# Plasmon satellites of a core line: from independent losses to a buried silicon layer

A photoelectron can lose energy to plasmons in two ways. The core hole excites them when it appears (intrinsic losses), and the electron excites them on its way out (extrinsic losses). The problems below derive the satellite strengths for a uniform sample and then for a thin silicon layer at fixed depth.

## Conventions and premises

- The lead line has kinetic energy $E_0$. Satellite $n$ lies at $E_0-n\hbar\omega_p$, where all plasmons share the energy $\hbar\omega_p$.
- $I_n$ is the area of line $n$. It counts electrons that created $n$ plasmons in total and had no other energy loss. We write $r_n=I_n/I_0$.
- An electron from depth $z$ travels straight to the surface at angle $\theta<90^\circ$ from the normal. Its path length is $s=z/\cos\theta$.
- The inelastic mean free path $\lambda$ covers all loss events, and $\lambda_p$ covers plasmon creation: $1/\lambda=1/\lambda_p+1/\lambda_o$, where $\lambda_o$ belongs to all other losses. The plasmon share is $a=\lambda/\lambda_p$, with $0<a\le1$.
- These lengths are the same at all depths and for all energies in the series. So are the surface transmission and the detector efficiency, which therefore cancel in $r_n$.
- Interference between intrinsic and extrinsic creation is left out: the probability of $m$ intrinsic and $k$ extrinsic plasmons is the product of the two separate probabilities.

## Problem 1: What does the core hole excite?

A plasmon mode with Hamiltonian $\hbar\omega_pB^\dagger B$ is in its ground state $|0\rangle$. The core hole appears suddenly and adds $g(B+B^\dagger)$, with real $g$. Find the probability $P_m$ that the mode ends with $m$ quanta.

**Solution.** Set $\gamma=g/\hbar\omega_p$ and $D=B+\gamma$. Since $\gamma$ is a number, $[D,D^\dagger]=1$, and completing the square gives

$$\hbar\omega_pB^\dagger B+g(B+B^\dagger)=\hbar\omega_pD^\dagger D-\frac{g^2}{\hbar\omega_p}.$$

The new eigenstates $|\tilde m\rangle$ are number states of $D^\dagger D$. Their energies have the old spacing and a common shift, which is absorbed in $E_0$. By energy conservation, an electron that leaves the mode in $|\tilde m\rangle$ starts with kinetic energy $E_0-m\hbar\omega_p$.

In the sudden limit the mode is still in $|0\rangle$ just after the hole appears, so $P_m=|c_m|^2$ with $c_m=\langle\tilde m|0\rangle$. From $B|0\rangle=0$ follows $D|0\rangle=\gamma|0\rangle$. Projecting this on $\langle\tilde m|$ gives

$$\sqrt{m+1}\,c_{m+1}=\gamma c_m,\qquad c_m=\frac{\gamma^m}{\sqrt{m!}}\,c_0.$$

Normalisation requires $|c_0|^2e^{\gamma^2}=1$. Hence

$$P_m=e^{-b}\frac{b^m}{m!},\qquad b=\gamma^2.$$

For several independent modes of the same energy the quanta add. Two modes with strengths $b_1$ and $b_2$ give

$$e^{-b_1-b_2}\sum_{j=0}^{m}\frac{b_1^{\,j}\,b_2^{\,m-j}}{j!\,(m-j)!}=e^{-b_1-b_2}\frac{(b_1+b_2)^m}{m!}$$

by the binomial theorem. Repeating the step gives a Poisson law whose $b$ is the sum of $\gamma^2$ over all modes.

## Problem 2: What happens on a path of fixed length?

Let $K(w)$ be the probability per path length and per loss energy of losing $w$ in one event, so that $\int K\,dw=1/\lambda$. Find the loss distribution $F(w;s)$ after a path $s$, and from it the probability $p_k(s)$ of $k$ plasmons and no other loss.

**Solution.** Along the path, electrons leave a given loss energy at the rate $1/\lambda$ and arrive there from smaller losses:

$$\frac{\partial F}{\partial s}=-\frac{F}{\lambda}+K*F,\qquad F(w;0)=\delta(w),$$

where $*$ is convolution in $w$. The solution is

$$F(w;s)=e^{-s/\lambda}\sum_{k=0}^\infty\frac{s^k}{k!}K^{*k}(w),\qquad K^{*0}=\delta(w).$$

To check it, differentiate term $k$. The exponential gives $-1/\lambda$ times the term. The power gives $s^{k-1}/(k-1)!$ times $K^{*k}=K*K^{*(k-1)}$, which is $K$ convolved with term $k-1$.

Now split $K(w)=\delta(w-\hbar\omega_p)/\lambda_p+K_o(w)$, where $K_o$ holds the other losses. The part of $K^{*k}$ without any factor $K_o$ is $\delta(w-k\hbar\omega_p)/\lambda_p^k$. Therefore

$$p_k(s)=e^{-s/\lambda}\frac{(s/\lambda_p)^k}{k!}.$$

The ratios $p_k/p_0$ are those of a Poisson law with mean $s/\lambda_p$. The prefactor contains the full $\lambda$, because an electron with any other loss drops out of the series.

## Problem 3: What do extrinsic losses give in a uniform sample?

Emitters fill the half-space below the surface with constant density $\rho$. Leave out intrinsic losses and find $r_n$.

**Solution.** Sum over depth, with $dz=\cos\theta\,ds$:

$$\int_0^\infty\rho\,p_n\,dz=\rho\cos\theta\int_0^\infty e^{-s/\lambda}\frac{(s/\lambda_p)^n}{n!}\,ds=\rho\lambda\cos\theta\;a^n.$$

The integral equals $\lambda^{n+1}/\lambda_p^n$, because the $n!$ of the gamma integral cancels the $n!$ of the Poisson law. Thus

$$r_n=a^n .$$

Depth averaging has turned a Poisson series into a geometric one. The angle drops out of the ratio.

For numbers we take a model semiconductor host with assumed lengths $\lambda=$ 2.5 nm and $\lambda_p=$ 4 nm. Then $a=$ 0.625, and the first three ratios are 0.625, 0.391 and 0.244.

## Problem 4: How do the two series combine?

Write the spectrum without interference as a convolution, and find $r_n$ for the uniform sample with both kinds of loss.

**Solution.** An electron detected at $E$ after an extrinsic loss $w$ started at $E+w$. With the intrinsic function $A(E)$ and the depth-averaged loss distribution $\bar F(w)$, the spectrum is

$$J(E)=\int_0^\infty A(E+w)\,\bar F(w)\,dw,$$

$$A(E)=\sum_mP_m\,\delta(E-E_0+m\hbar\omega_p),\qquad \bar F(w)=\int_0^\infty\rho\,F(w;z/\cos\theta)\,dz .$$

This is the Berglund–Spicer limit: excitation, transport and escape enter as successive independent steps.

In the part of $\bar F$ without other losses, $k$ plasmons have weight $\rho\lambda\cos\theta\,a^k$ by Problem 3. Line $n$ collects all pairs with $m+k=n$:

$$I_n=\rho\lambda\cos\theta\;e^{-b}\sum_{m=0}^n\frac{b^m}{m!}a^{n-m}.$$

Dividing by $I_0=\rho\lambda\cos\theta\,e^{-b}$ gives the combined plasmon series

$$\boxed{\;r_n=a^n\sum_{m=0}^n\frac{(b/a)^m}{m!}\;}$$

The first two members are $r_1=a+b$ and $r_2=a^2+ab+b^2/2$. For large $n$ the sum tends to $e^{b/a}$, so $r_{n+1}/r_n\to a$: the far satellites fall off at the extrinsic rate, and the intrinsic part raises them by a constant factor.

With an assumed intrinsic strength $b=$ 0.25, the model host gives $r_1=$ 0.875, $r_2=$ 0.578 and $r_3=$ 0.364. The limiting factor is $e^{b/a}=$ 1.49.

## Problem 5: What do two satellites reveal about depth?

Let the emitter density $\rho(z)$ be arbitrary. Express $r_1$ and $r_2$ through averages over the path length, and recover $a$ and $b$ for the uniform sample.

**Solution.** At fixed $s$, both plasmon counts have Poisson ratios. By the binomial step of Problem 1 their sum does too, with mean

$$\mu(s)=b+\frac{s}{\lambda_p}.$$

Adding up the depths gives

$$I_n=e^{-b}\int_0^\infty\rho(z)\,e^{-s/\lambda}\,\frac{\mu(s)^n}{n!}\,dz .$$

Let $\langle\cdot\rangle$ be the average over depth with weight $\rho(z)e^{-s/\lambda}$, that is, over the electrons of the lead line. Then $r_n=\langle\mu^n\rangle/n!$, and in particular

$$r_1=b+\frac{\langle s\rangle}{\lambda_p},\qquad 2r_2-r_1^2=\langle\mu^2\rangle-\langle\mu\rangle^2=\frac{\mathrm{Var}(s)}{\lambda_p^2}.$$

The constant $b$ drops out of the variance. The combination $2r_2-r_1^2$ therefore measures the spread of path lengths.

In the uniform sample the weight is $e^{-s/\lambda}$, which has mean $\lambda$ and variance $\lambda^2$. Hence

$$a=\sqrt{2r_2-r_1^2},\qquad b=r_1-a .$$

Inserting $r_1$ and $r_2$ from Problem 4 confirms this, since $2a^2+2ab+b^2-(a+b)^2=a^2$.

## Problem 6: What does the buried silicon layer show?

Silicon atoms form a plane of zero thickness at depth $d=$ 5 nm in the model host. Their core line has an assumed kinetic energy $E_0=$ 1400 eV, and the host plasmon an assumed energy of 16 eV. The layer leaves the host plasmons unchanged, and $b$, $\lambda$ and $\lambda_p$ keep their values. Find the satellites at normal emission and at $\theta=$ 60°.

**Solution.** The density is $\rho(z)=N_s\delta(z-d)$, with $N_s$ atoms per area. There is one path length, $s=d/\cos\theta$, so the averages of Problem 5 reduce to a single value:

$$\boxed{\;r_n=\frac{\mu^n}{n!},\qquad \mu=b+\frac{d}{\lambda_p\cos\theta}\;}$$

The extrinsic series stays Poisson because no depth average acts on it. Intrinsic and extrinsic strengths enter through their sum.

The means are $\mu=$ 1.50 at normal emission and $\mu=$ 2.75 at 60°. The first three satellites lie at 1384, 1368 and 1352 eV. The last column of the table is for silicon atoms spread uniformly through the same host.

| $n$ | layer, normal | layer, 60° | uniform |
|---|---|---|---|
| 0 | 1 | 1 | 1 |
| 1 | 1.50 | 2.75 | 0.875 |
| 2 | 1.12 | 3.78 | 0.578 |
| 3 | 0.562 | 3.47 | 0.364 |

For the layer, $r_{n+1}/r_n=\mu/(n+1)$. The lines grow with $n$ as long as $n+1<\mu$ and shrink afterwards. At normal emission $\mu$ lies between 1 and 2, so the first satellite is the strongest line. At 60° it lies between 2 and 3, and the second satellite is the strongest. The uniform sample has its strongest line at $n=0$ for these parameters.

Whereas the uniform sample keeps the same ratios at every angle, the layer's first two satellites grow relative to the lead line as $\theta$ increases. The figure shows $r_1$ and $r_2$ for both samples, with $b=$ 0.25, $\lambda=$ 2.5 nm, $\lambda_p=$ 4 nm and the layer at $d=$ 5 nm. For the layer, the second satellite overtakes the first at $\theta=$ 44°, where $\mu=2$.

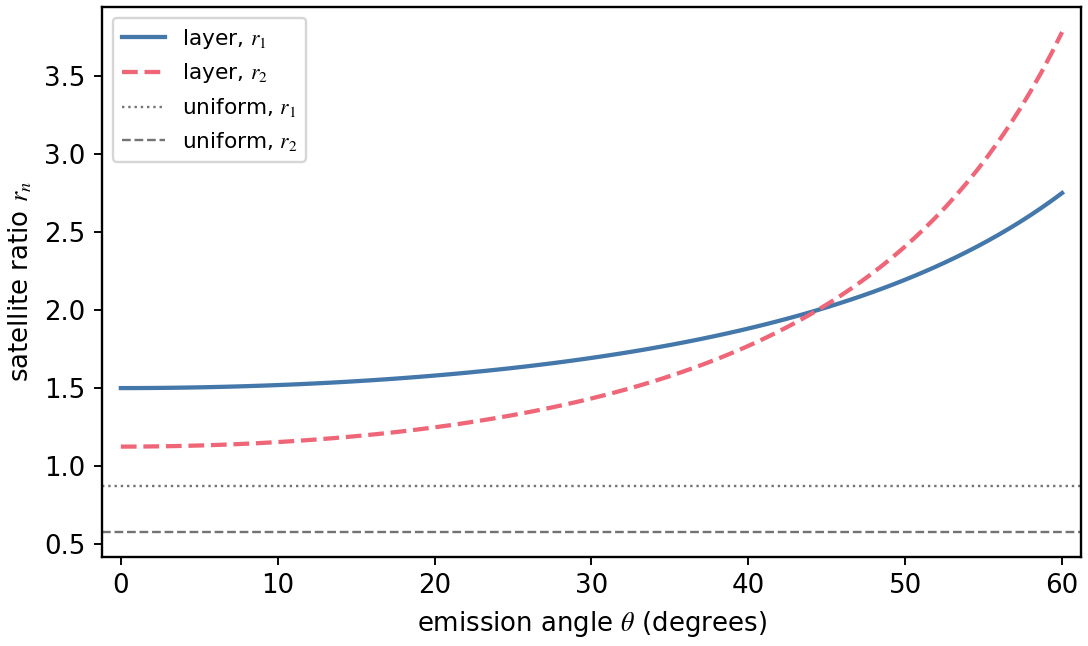

The sum over the series checks the bookkeeping. Per emitter, and apart from the common transmission,

$$\sum_nI_n=e^{-b-s/\lambda}e^{\mu}=e^{-s/\lambda+s/\lambda_p}=e^{-s/\lambda_o}.$$

Plasmon creation moves electrons between the lines, and other losses remove them. At normal emission the whole series keeps a fraction 0.472 of the electrons. The path contributes a factor $e^{-d/\lambda}=$ 0.135 to the lead line.

## Problem 7: How is the intrinsic part of the layer signal found?

(a) What happens if the uniform-sample formulas of Problem 5 are applied to the layer? (b) Find $b$ from $r_1$ at two angles. (c) How far can a finite layer thickness $t$ change $r_2$?

**Solution (a).** The layer has $2r_2=r_1^2$, so the formulas return $a=0$ and $b=r_1$. The whole first satellite is then counted as intrinsic. In the model at normal emission this overstates $b$ by a factor of 6.00.

**Solution (b).** The first ratio is linear in $1/\cos\theta$, with intercept $b$ and slope $d/\lambda_p$. Let $R_0$ be its value at normal emission and $R_\theta$ its value at $\theta$. Eliminating the slope gives

$$b=\frac{R_0-R_\theta\cos\theta}{1-\cos\theta},\qquad \frac{d}{\lambda_p}=R_0-b .$$

Take the exercise readings $R_0=$ 1.48 and $R_\theta=$ 2.70 at 60°. They give $b=$ 0.260 and, with the known depth, $\lambda_p=$ 4.10 nm. If both readings have independent standard errors $\sigma=$ 0.03, then

$$\sigma_b=\sigma\,\frac{\sqrt{1+\cos^2\theta}}{1-\cos\theta},$$

which is 0.067 here. The intercept is less certain than either reading, because it is extrapolated to $1/\cos\theta=0$.

**Solution (c).** Let the atoms lie anywhere between $d-t/2$ and $d+t/2$. No path length then differs from $d/\cos\theta$ by more than $t/(2\cos\theta)$. The variance is at most the mean square deviation from any fixed value, so $\mathrm{Var}(s)\le t^2/(4\cos^2\theta)$. Also, $r_1$ is at least $b+(d-t/2)/(\lambda_p\cos\theta)$. Problem 5 then gives

$$0\le\frac{2r_2}{r_1^2}-1\le\left[\frac{t/2}{b\,\lambda_p\cos\theta+d-t/2}\right]^2 .$$

For an assumed thickness $t=$ 1 nm at normal emission the bound is 0.83 percent. Atoms spread evenly over that thickness give 0.23 percent. In this model the relation $r_2=r_1^2/2$ of the ideal plane therefore holds to within one percent.